Majorana stars and the transition probabilities of a spin in a changing field

An atom passing near the zero of a magnetic trap feels a turning field, which can transfer its spin to an untrapped sublevel. We reduce this problem, for any spin j, to that of spin 1/2, first with bosons and then with a differential equation. At each "Predict", try the step before reading on.

Conventions and claims

J is the angular momentum in units of ħ, with components along fixed axes 1, 2, 3 and J± = J₁ ± iJ₂. The basis states obey J₃|m⟩ = m|m⟩ and J±|m⟩ = √((j∓m)(j±m+1)) |m±1⟩. The Hamiltonian is

H = ħΩ(t)·J,

with Ω(t) real, prescribed and piecewise continuous. For a magnetic moment −gμ_B J in a field B, Ω = gμ_B B/ħ. Write Ω± = Ω₁ ± iΩ₂, and C(n,k) for a binomial coefficient.

To the normalised state Σ ψ_m|m⟩ assign the Majorana polynomial

Q(z) = Σ_m (−1)^(j−m) √C(2j,j+m) ψ_m z^(j+m).   (1)

Each root z = tan(θ/2) e^(iφ) marks a "star", the unit vector n with polar angle θ and azimuth φ. If the degree of Q falls short of 2j by r, place r stars at z = ∞, the south pole. Counted with multiplicity, there are then 2j stars. The roots fix a polynomial up to a constant, and normalisation fixes the modulus of that constant. The stars therefore fix the state up to a phase.

Predict: where are the stars of |m⟩?

Here Q is proportional to z^(j+m), so j+m stars sit at the north pole and j−m at the south pole.

We shall prove three claims. First, every star obeys

dn/dt = Ω × n.   (2)

This linear equation preserves the scalar product of any two solutions, since (Ω×n)·n′ + n·(Ω×n′) = 0. The constellation thus rotates rigidly.

Second, let p be the probability that a spin 1/2, driven by the same Ω(t) over the same interval, flips from +1/2 to −1/2. Define d^j_(m′m)(β) = ⟨m′|exp(−iβJ₂)|m⟩. Then

P(m→m′) = |d^j_(m′m)(β)|², with sin²(β/2) = p and 0 ≤ β ≤ π.   (3)

Third, for the top state,

P(j→m′) = C(2j,j−m′) p^(j−m′) (1−p)^(j+m′).   (4)

Throughout, c = cos(β/2) and s = sin(β/2).

Route 1: factorising the state into bosons

Step 1. Take two independent boson modes, [a,a†] = [b,b†] = 1, with vacuum |vac⟩. Set J₊ = a†b, J₋ = b†a and J₃ = (a†a − b†b)/2. The states

|m⟩ = (a†)^(j+m) (b†)^(j−m) |vac⟩ / √((j+m)!(j−m)!)

reproduce the matrix elements above. A general state is then Φ(a†,b†)|vac⟩/√((2j)!), where

Φ(x,y) = Σ_m √C(2j,j+m) ψ_m x^(j+m) y^(j−m).

Comparison with (1) gives Q(z) = Φ(z,−1).

Predict: Φ is homogeneous of degree 2j, and a† commutes with b†. What does the fundamental theorem of algebra do to the state?

It splits Φ into 2j linear factors u_k x + v_k y. For a spinor χ = (u,v) write A†(χ) = ua† + vb†. Then

|ψ⟩ ∝ A†(χ₁) A†(χ₂) … A†(χ_2j) |vac⟩, and Q(z) ∝ Π_k (u_k z − v_k).   (5)

The roots are z_k = v_k/u_k, with u_k = 0 giving the south pole. Normalised, χ_k equals (cos(θ_k/2), e^(iφ_k) sin(θ_k/2)) up to a phase. Each star is therefore the spin direction n = χ†σχ of one spinor, where σ denotes the Pauli matrices.

Step 2. In boson form, H/ħ = (a†,b†) h (a,b)ᵀ with the 2×2 matrix h = Ω·σ/2. The commutation relations give

[H/ħ, A†(χ)] = A†(hχ).

Predict: how must each spinor move for the product (5) to solve the Schrödinger equation?

Let each obey the spin-1/2 equation i dχ/dt = hχ, so that i dA†/dt = [H/ħ, A†]. The time derivative and the commutator both act on a product factor by factor, and H|vac⟩ = 0. Hence the product, with a constant prefactor, solves the Schrödinger equation for spin j. The Pauli commutators give i[h,σ] = Ω × σ, so dn/dt = χ† i[h,σ] χ = Ω × n. This proves (2).

Step 3. Since h is Hermitian and traceless, the spin-1/2 propagator is unitary with determinant 1. If it takes (1,0) to (u,v), it takes (0,1) to (−v*,u*), and p = |v|². The state |m⟩ therefore becomes

(ua† + vb†)^(j+m) (−v*a† + u*b†)^(j−m) |vac⟩ / √((j+m)!(j−m)!).   (6)

Pick vb† from k factors of the first bracket and −v*a† from l factors of the second. The term belongs to |m′⟩ when l = k + m′ − m.

Predict: do the phases of u and v affect the probabilities?

Write u = c e^(iγ) and v = s e^(iδ), so that s² = p. Every term contributing to |m′⟩ has the same factor exp[i(m+m′)γ + i(m−m′)δ], which drops out of the probability. The remaining real sum is the amplitude for u = c and v = s. Those values belong to the propagator exp(−iβJ₂), so the sum is

d^j_(m′m)(β) = √[(j+m′)!(j−m′)!/((j+m)!(j−m)!)] Σ_k (−1)^l C(j+m,k) C(j−m,l) c^(2j−k−l) s^(k+l),   (7)

with 0 ≤ k ≤ j+m and 0 ≤ l ≤ j−m. This proves (3). For m = j a single term remains, with l = 0 and k = j−m′. It equals √C(2j,j−m′) c^(j+m′) s^(j−m′), and its square is (4).

Predict: (4) is the distribution of 2j independent coin tosses. For j = 1, does coin counting also give P(0→0) = (1−p)² + p²?

It does not. In (7) the amplitudes for no flip and for two flips are c² and −s². They interfere, giving P(0→0) = (1−2p)², which vanishes at p = 1/2.

Route 2: following the roots of a differential equation

Step 1. Start again from (1). The ratio C(2j,j+m+1)/C(2j,j+m) = (j−m)/(j+m+1) simplifies the matrix elements of J±. Acting on the polynomial of |m⟩, J₊ multiplies it by −(j−m)z, J₋ by −(j+m)/z, and J₃ by m. With ∂ = ∂/∂z, these actions are

J₊ = z²∂ − 2jz,  J₋ = −∂,  J₃ = z∂ − j.

Insert them into Ω·J = Ω₃J₃ + (Ω₋J₊ + Ω₊J₋)/2. The Schrödinger equation becomes

∂Q/∂t + w(z) ∂Q/∂z = ij(Ω₃ + Ω₋z) Q,   (8)

where w(z) = i(Ω₃z + Ω₋z²/2 − Ω₊/2).

Predict: the right side of (8) vanishes at a root. How does the root move?

Step 2. It is carried along with velocity w:

dz_k/dt = w(z_k).   (9)

To prove this even for coinciding roots, let the z_k solve (9) and try Q = N(t) Π_k (z − z_k). The operator D = ∂/∂t + w(z)∂ acts on one factor as

D(z − z_k) = w(z) − w(z_k) = i[Ω₃ + Ω₋(z + z_k)/2] (z − z_k).

The 2j factors together supply the term ijΩ₋z that (8) requires. The remaining terms do not depend on z, and they balance if

dN/dt = −i[jΩ₃ + (Ω₋/2) Σ_k z_k] N.

By uniqueness of solutions of the Schrödinger equation, this product is the evolving state.

For a star at or near the south pole, use the factor 1 − ζz with ζ = 1/z_k. Equation (9) becomes dζ/dt = −i(Ω₃ζ + Ω₋/2 − Ω₊ζ²/2), which is regular at ζ = 0. Then D(1 − ζz) = (i/2)(Ω₋z + Ω₊ζ)(1 − ζz). This factor supplies the same term iΩ₋z/2, so the proof carries over with an adjusted equation for N.

Predict: (9) contains neither j nor the other roots. What motion on the sphere does it describe?

Step 3. For the star at z,

n₊ = n₁ + in₂ = 2z/(1+|z|²),  n₃ = (1−|z|²)/(1+|z|²).

Equation (9) gives d|z|²/dt = −(1+|z|²) Im(Ω₋z). Differentiating the two components then yields

dn₊/dt = i(Ω₃n₊ − Ω₊n₃),  dn₃/dt = Im(Ω₋n₊) = Ω₁n₂ − Ω₂n₁.

These are the components of Ω × n, and by continuity they hold at the south pole too. This proves (2).

Step 4. The stars of |m⟩ start at opposite poles. After a rigid rotation, j+m of them lie at some direction n and j−m at −n. Call the polar angle of n β and its azimuth φ. Neither depends on j or m.

Predict: which simpler evolution produces the same constellation?

Apply (2) to a constant Ω along axis 2 and then to one along axis 3. It shows that exp(−iφJ₃) exp(−iβJ₂)|m⟩ has the same stars. This is therefore the final state up to a phase. The factor exp(−iφJ₃) multiplies each component by a phase, so P(m→m′) = |d^j_(m′m)(β)|². For j = 1/2 and m = 1/2, the single root is z = ψ_(−1/2)/ψ_(1/2), so p = |z|²/(1+|z|²) = sin²(β/2). This proves (3).

Step 5. To evaluate d, put Ω along axis 2 and use the angle β as time. Equation (8) reads

∂Q/∂β + ½(1+z²) ∂Q/∂z = jzQ.

The operator on the left multiplies each of cz − s and −sz − c by z/2. The solution that starts from |m⟩ is therefore

Q = √C(2j,j+m) (cz − s)^(j+m) (−sz − c)^(j−m).   (10)

Dividing the coefficient of z^(j+m′) by (−1)^(j−m′) √C(2j,j+m′) gives the sum (7) again. For m = j, Q = (cz − s)^(2j), so ψ_m′ = √C(2j,j−m′) c^(j+m′) s^(j−m′). Squaring proves (4).

What each route assumes

Both routes assume a single multiplet j, a Hamiltonian linear in J with a prescribed Ω(t), and one fixed axis for m and m′. Neither restricts how fast Ω changes. The comparison spin 1/2 has the same Ω(t), which in a given field means the same g.

Route 1 uses the boson commutation relations and represents the multiplet by the states with 2j quanta. Linearity in J enters by making H bilinear in the modes, so that its commutator with a creation operator is again a creation operator. The route also uses the unitary form of the spin-1/2 propagator, and through (6) it gives the amplitudes with their phases.

Route 2 uses the matrix elements of J, uniqueness of solutions and a second coordinate at the south pole. Linearity in J enters by making (8) first order in ∂, so that each root moves independently. Its Step 4 rests on the stars fixing the state, and leaves the overall phase undetermined.

Predict: would the motion stay rigid under H = ħλJ₃², with constant λ?

Take j = 1 with both stars at z = 1, so that (ψ₁, ψ₀, ψ₋₁) = (1/2, 1/√2, 1/2). The outer amplitudes acquire the factor e^(−iλt), giving Q ∝ z² − 2e^(iλt)z + 1. At λt = π/2 the roots are i(1 ± √2). The antipode of z is −1/z*, so the two coincident stars have become antipodal. The premise of linearity cannot be dropped.

Application: loss at the zero of a quadrupole trap

Take a model atom with the mass of sodium-23, rounded to 23 amu, an assumed hyperfine spin F = j = 1 and an assumed g = −0.5. Let B = G(x₁, −2x₂, x₃), with an assumed gradient G = 1 T/m. Prescribe a straight path x₃ = v₀t at fixed x₁ and x₂, for t from −∞ to +∞, with H = ħΩ·J all along it. Then

Ω = −κ(x₁, −2x₂, v₀t), with κ = |g|μ_B G/ħ.

A state with projection M along Ω has energy ħ|Ω|M. Thus M = 1 is trapped, M = 0 feels no force, and M = −1 is repelled. Count the last two as lost.

Predict: to remain trapped, must the atom keep its m or reverse it?

It must reverse it. Ω turns from the positive to the negative 3-axis, so the atom starts in m = 1 and ends with M = −m′.

The Landau–Zener formula applies to a spin 1/2 with a constant transverse component Ω⊥ and with Ω₃ swept linearly from t = −∞ to +∞. It gives 1 − p = exp(−πΩ⊥²/(2|dΩ₃/dt|)). Here this becomes

1 − p = exp(−ρ²/ρ₀²), with ρ² = x₁² + 4x₂² and ρ₀² = 2v₀/(πκ).

By (4), the probabilities of ending with M = 1, 0 and −1 are p², 2p(1−p) and (1−p)². The loss probability is

L = 1 − p² = 2exp(−ρ²/ρ₀²) − exp(−2ρ²/ρ₀²).

A curve of constant ρ is an ellipse of area πρ²/2. The loss cross-section for this direction of flight is therefore

S = ∫₀^∞ L πρ dρ = 3πρ₀²/4 = 3v₀/(2κ).

For a kinetic energy k_B T with T = 0.1 mK, the model gives v₀ = 0.269 m/s, ρ₀ = 1.97 μm and S = 9.17 μm². A single passage has these outcomes:

ρ (μm) | p | trapped, M = 1 | free, M = 0 | repelled, M = −1
1 | 0.227 | 0.051 | 0.350 | 0.598
2 | 0.642 | 0.412 | 0.460 | 0.128
3 | 0.901 | 0.812 | 0.179 | 0.010

On a path through the zero itself, ρ = 0 and p = 0. Both stars stay at the north pole while Ω reverses, and the atom leaves in the repelled state with probability 1.

The path parameter ρ runs along the horizontal axis of the plot, which shows the three outcomes and the loss L for T = 0.1 mK and G = 1 T/m. At ρ = ρ₀√(ln 2) = 1.64 μm, where p = 1/2, the free state peaks at 1/2 and the trapped and repelled curves cross at 1/4. Close to the zero the lost atoms are mostly repelled, while farther out the loss falls off and goes mostly to M = 0.

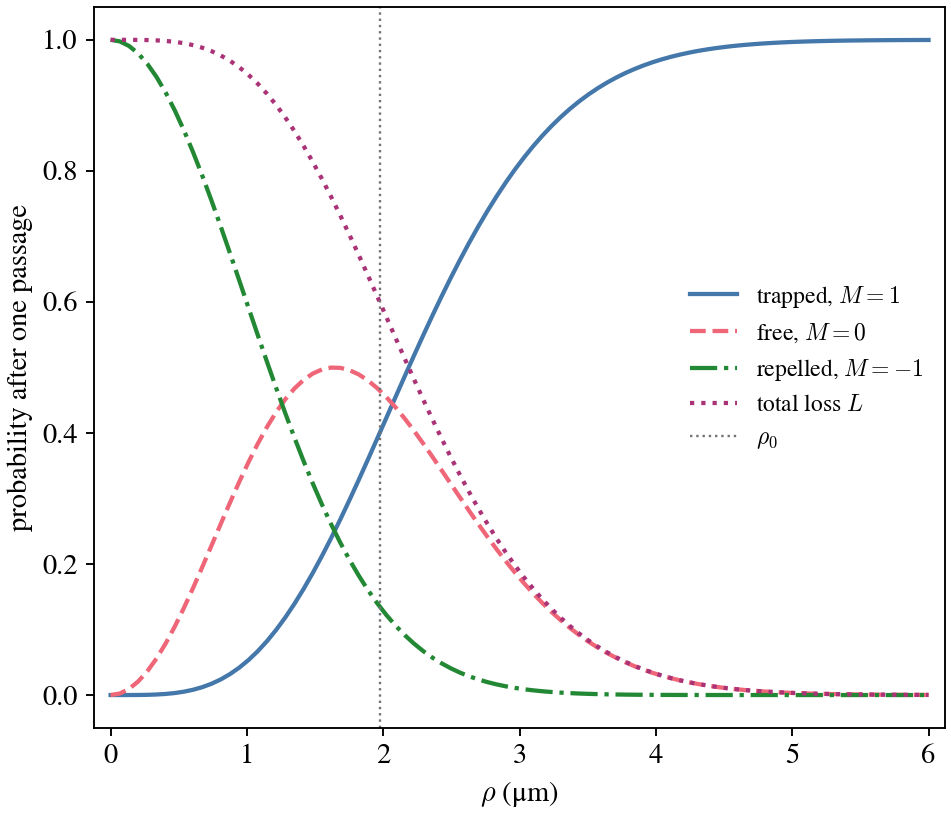

